# Does a quasi-1D two-orbital model of Sr₂RuO₄ order at (0.3, 0.3)?

**Question**

I want to know when the quasi-one-dimensional xz and yz bands of Sr$_2$RuO$_4$ become unstable to a spin-density wave at **Q** = (2π/*a*)(0.3, 0.3). My model has two decoupled orbitals per site on a square lattice:

$$\varepsilon_{xz}=-2t\cos k_x,\qquad \varepsilon_{yz}=-2t\cos k_y ,\qquad \mu=-2t\cos k_F .$$

Wavevectors inside formulas are in units of $1/a$. I assume a hopping $t$ of 0.3 eV, and I choose $k_F/\pi$ = 0.700, so that $2k_F$ equals $-Q_x$ up to a reciprocal lattice vector. The temperature is 50 K.

The interaction is $-\tfrac{I}{4}\sum_i m_i^2$, where $m_i=n_{i\uparrow}-n_{i\downarrow}$ is summed over both orbitals, with an assumed $I$ of 0.2 eV. I treat it in the Hartree approximation. Susceptibilities and densities of states are per spin and per site.

With two bands, which pairs of bands enter the Lindhard function, and with what weight? Is the paramagnet stable against a wave at **Q**?

---

**Answer**

The paramagnet of this model is stable against that wave. A tempting shortcut gives the opposite answer, so I start with it.

## The attempt (wrong)

> **Wrong from its first line.** Sum the Lindhard expression over every pair of bands:
>
> $$\chi_w(\mathbf q)=\frac1{N_s}\sum_{\mathbf k}\sum_{a,b}\frac{f(E_a(\mathbf k))-f(E_b(\mathbf k+\mathbf q))}{E_b(\mathbf k+\mathbf q)-E_a(\mathbf k)}\qquad(\text{W})$$
>
> Here $N_s$ is the number of sites. The two terms with $a=b$ give $\chi_c(q_x)+\chi_c(q_y)$, where $\chi_c$ belongs to a single chain with $\varepsilon_k=-2t\cos k$:
>
> $$\chi_c(q)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{f(\varepsilon_k)-f(\varepsilon_{k+q})}{\varepsilon_{k+q}-\varepsilon_k}.$$
>
> In the terms with $a\neq b$, one energy depends on $k_x$ and the other on $k_y$. Both are summed over the whole zone, so **q** drops out and a constant $D$ remains.
>
> At **Q** the intraband part is 3.84 eV⁻¹ and $D$ is 1.67 eV⁻¹. Their sum times $I$ is 1.10, which exceeds 1. "The model therefore has a spin-density wave, and the threshold is $I$ = 0.181 eV."

## The symptom

Set $\mathbf q=0$. A uniform field $h$ that lowers every spin-up level by $h$ commutes with the band Hamiltonian. It changes no wavefunction, and at fixed $\mu$ it changes the occupations alone. Hence

$$\chi_0(0)=\frac{\delta n_\uparrow}{h}=\int dE\left(-\frac{\partial f}{\partial E}\right)N(E)\;\xrightarrow{T\to0}\;N(E_F)=\frac{1}{\pi t\sin k_F}.$$

For the model this integral is 1.31 eV⁻¹. Formula (W) gives 2.98 eV⁻¹, which is 2.27 times as much. The excess is $D$, a response between two orbitals that neither the Hamiltonian nor the field connects.

## The faulty line

The faulty line is (W) itself. It sets every matrix element of the field between Bloch states to one. At $\mathbf q=0$ two different bands at the same **k** are orthogonal, so their matrix element is zero.

## The mended derivation

**Bare response.** The field acts equally on both orbitals of a site. For one spin it couples to

$$\rho_{\mathbf q}=\sum_{\mathbf k,\alpha}c^\dagger_{\mathbf k\alpha}c_{\mathbf k+\mathbf q,\alpha}
=\sum_{\mathbf k,a,b}\langle u_a(\mathbf k)|u_b(\mathbf k+\mathbf q)\rangle\,c^\dagger_{\mathbf ka}c_{\mathbf k+\mathbf q,b},$$

where $\alpha$ labels orbitals and $u_a(\mathbf k)$ is the orbital vector of band $a$. First-order perturbation theory contains this amplitude and its conjugate:

$$\chi_0(\mathbf q)=\frac1{N_s}\sum_{\mathbf k,a,b}\big|\langle u_a(\mathbf k)|u_b(\mathbf k+\mathbf q)\rangle\big|^2\,\frac{f(E_a(\mathbf k))-f(E_b(\mathbf k+\mathbf q))}{E_b(\mathbf k+\mathbf q)-E_a(\mathbf k)} .$$

As $\mathbf q\to0$ the overlap tends to $\delta_{ab}$ and the fraction with $a=b$ tends to $-\partial f/\partial E$. The density of states is recovered.

In your model the orbital vectors are $(1,0)$ and $(0,1)$ at every **k**. The overlap is then $\delta_{ab}$ at every **q**, and

$$\chi_0(\mathbf q)=\chi_c(q_x)+\chi_c(q_y).$$

**Feedback.** The Hartree field adds to the applied one, so a spin-up electron is lowered by $h+Im/2$ and a spin-down electron is raised by the same amount. Therefore

$$m=2\chi_0\left(h+\frac{Im}{2}\right)\quad\Rightarrow\quad \chi(\mathbf q)\equiv\frac{m}{2h}=\frac{\chi_0(\mathbf q)}{1-I\chi_0(\mathbf q)} .$$

As $I$ is raised from zero, the first divergence comes at the wavevector where $\chi_0$ is largest. This is the generalised Stoner condition,

$$I\,\max_{\mathbf q}\chi_0(\mathbf q)=1 .$$

**The chain at $T=0$.** Put $p=k+q/2$, so that the denominator becomes $4t\sin p\,\sin(q/2)$. For $0<q/2<\min(k_F,\pi-k_F)$ and $p>0$, one state is filled and the other empty when $k_F-q/2<p<k_F+q/2$. The range $p<0$ contributes equally. Since $\int dp/\sin p=\ln|\tan(p/2)|$,

$$\chi_c(q)=\frac{1}{4\pi t\,s}\ln\left|\frac{s+\sin k_F}{s-\sin k_F}\right|,\qquad s=\sin\frac q2 .$$

The same steps give this form for the rest of $0<q<\pi$. It diverges logarithmically at $s=\sin k_F$, that is at $q=2k_F$ or $2\pi-2k_F$. Because $\chi_0$ is a sum of a function of $q_x$ and a function of $q_y$, at $T=0$ it diverges on the lines $q_x=\pm Q_x$ and $q_y=\pm Q_y$ (modulo $2\pi$). Both terms diverge where a line of the first kind crosses one of the second, at **Q** and its symmetry equivalents.

**The chain at $T>0$.** The Fermi function is an average of step functions over $\mu'$ with weight $w(\mu')=\left[4k_BT\cosh^2\frac{\mu'-\mu}{2k_BT}\right]^{-1}$. The susceptibility is linear in $f$, so it is averaged in the same way. For $k_F\neq\pi/2$ the leading low-temperature form is

$$\chi_c(2k_F)\simeq\frac{1}{4\pi t\sin k_F}\ln\frac{8e^{\gamma}\,t\sin^2k_F}{\pi|\cos k_F|\,k_BT},$$

with $\gamma$ Euler's constant. At 50 K, $\chi_c$ is lower at $q/2\pi$ = 0.290 and at 0.310 than at 0.3, so a local maximum lies between those two values. The thresholds below refer to the wavevector **Q** itself.

## The size of the error

The constant $D$ has a closed form. A double integral over independent $k$ and $k'$ is the zone average of $\chi_c(q)$ over $q=k'-k$, and there are two interband terms. At $T=0$, with $\theta=q/2$ and $A=\sin k_F$,

$$D=2\int_{-\pi}^{\pi}\frac{dq}{2\pi}\chi_c(q)=\frac{J(A)}{\pi^2t},\qquad J(A)=\int_0^{\pi/2}\frac{d\theta}{\sin\theta}\ln\left|\frac{\sin\theta+A}{\sin\theta-A}\right| .$$

With $u=\tan\theta$, the derivative for $0<A<1$ is a principal value that vanishes:

$$\frac{dJ}{dA}=2\,\mathrm P\!\!\int_0^\infty\frac{du}{(1-A^2)u^2-A^2}=0 .$$

So $J$ keeps its limit for $A\to0$, which follows from $\sin\theta=Ax$:

$$J=\int_0^\infty\frac{dx}{x}\ln\left|\frac{1+x}{1-x}\right|=4\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}{2}.$$

Hence $D=1/(2t)$ for any partial filling. The thermal average gives

$$D=\frac{f(-2t)-f(2t)}{2t}.$$

At low temperature the slip therefore multiplies the uniform response by $1+\tfrac{\pi}{2}\sin k_F$, and it adds the same $D$ at **Q**:

| Model quantity | Mended | With the slip |
|---|---|---|
| $\chi_0(0)$ (eV⁻¹) | 1.31 | 2.98 |
| $\chi_0(\mathbf Q)$ (eV⁻¹) | 3.84 | 5.51 |
| $\chi_0(\mathbf Q)/\chi_0(0)$ | 2.93 | 1.85 |
| $I\chi_0(\mathbf Q)$ | 0.769 | 1.10 |
| Threshold $I$ at **Q** (eV) | 0.260 | 0.181 |

The slip puts the threshold 30 % too low. The assumed $I$ lies between the two thresholds, so the verdict flips. The mended model is a paramagnet at **Q** whose response is enhanced by $1/(1-I\chi_0)$ = 4.33. The slip leaves the peak position alone, because $D$ does not depend on **q**, but it flattens the contrast between **Q** and zero.

On cooling, the mended $I\chi_0(\mathbf Q)$ reaches 1 at a much lower temperature than the version with the slip. Both are plotted against temperature at fixed $t$ = 0.3 eV, $I$ = 0.2 eV and $k_F/\pi$ = 0.700. At the given 50 K they lie on opposite sides of the threshold.

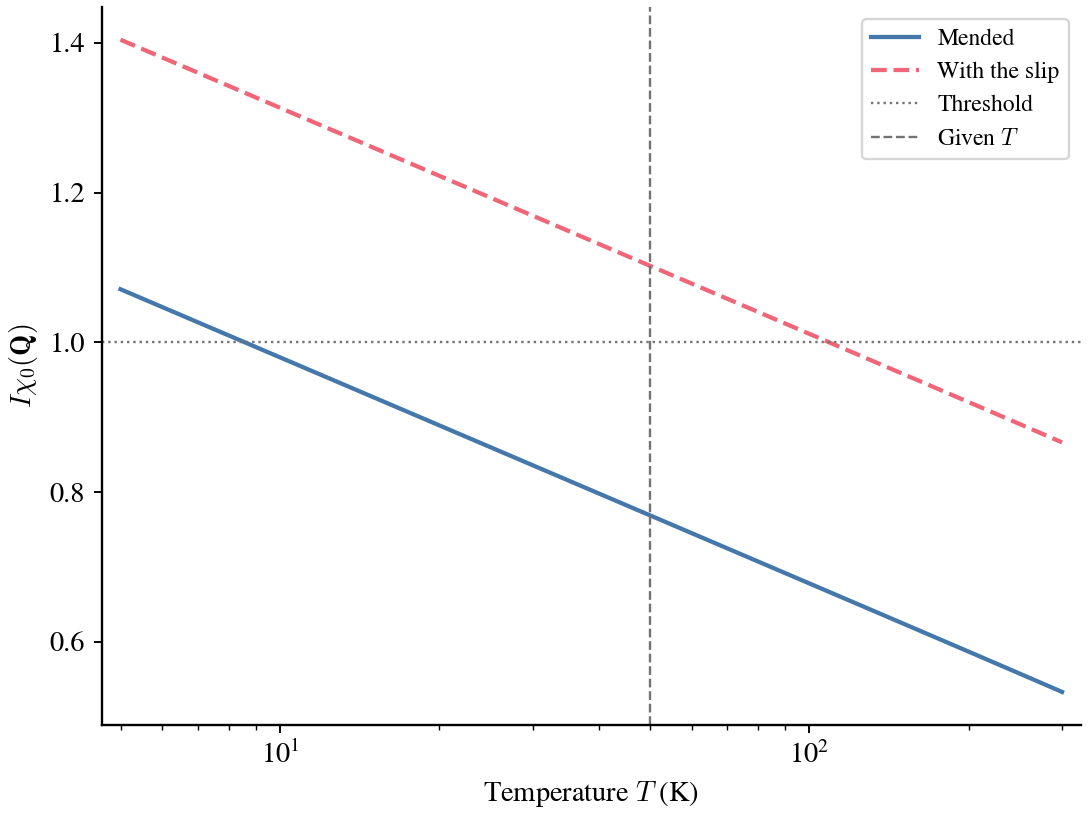

These numbers belong to the model with its assumed $t$ and $I$, decoupled orbitals and no further bands. If the orbitals hybridise, the overlaps depend on **k** and **q** and have to be kept inside the sum.

## Where the maximum sits for one band

With one band whose orbital vector is independent of **k**, the overlap is one and the same condition applies. For free electrons at $T=0$, write $y=q/2k_F$ and $N=N(E_F)$.

- **3D:** the Lindhard function is $\chi_0/N=\frac12+\frac{1-y^2}{4y}\ln\left|\frac{1+y}{1-y}\right|$. It equals $1-\sum_{n\ge1}\frac{y^{2n}}{4n^2-1}$ for $y<1$ and $\sum_{n\ge1}\frac{y^{-2n}}{4n^2-1}$ for $y>1$. Both decrease with $y$, so the maximum is at $q=0$. At small $q$, $\chi_0\simeq N(1-q^2/12k_F^2)$. With $S=1/(1-IN)$ the denominator becomes $(1-IN)(1+\xi^2q^2)$, where $\xi^2=(S-1)/(12k_F^2)$.
- **2D:** $\chi_0=N$ for $q\le2k_F$, and $N\big(1-\sqrt{1-1/y^2}\big)$ beyond. All $q$ up to $2k_F$ reach the threshold together.
- **1D:** the small-$k_F$, small-$q$ limit of the chain gives $\chi_0=\frac{N}{2y}\ln\left|\frac{1+y}{1-y}\right|$, which diverges at $2k_F$.

For a band with perfect nesting, $E(\mathbf k+\mathbf Q)=-E(\mathbf k)$ with energies measured from $\mu$, the sum at any temperature becomes

$$\chi_0(\mathbf Q)=\int dE\,N(E)\,\frac{\tanh(E/2k_BT)}{2E}.$$

If $N(E)$ is continuous and nonzero at $E=0$, this grows as $N(0)\ln(1/T)$ on cooling, so any $I>0$ reaches the threshold at some temperature within this mean-field theory.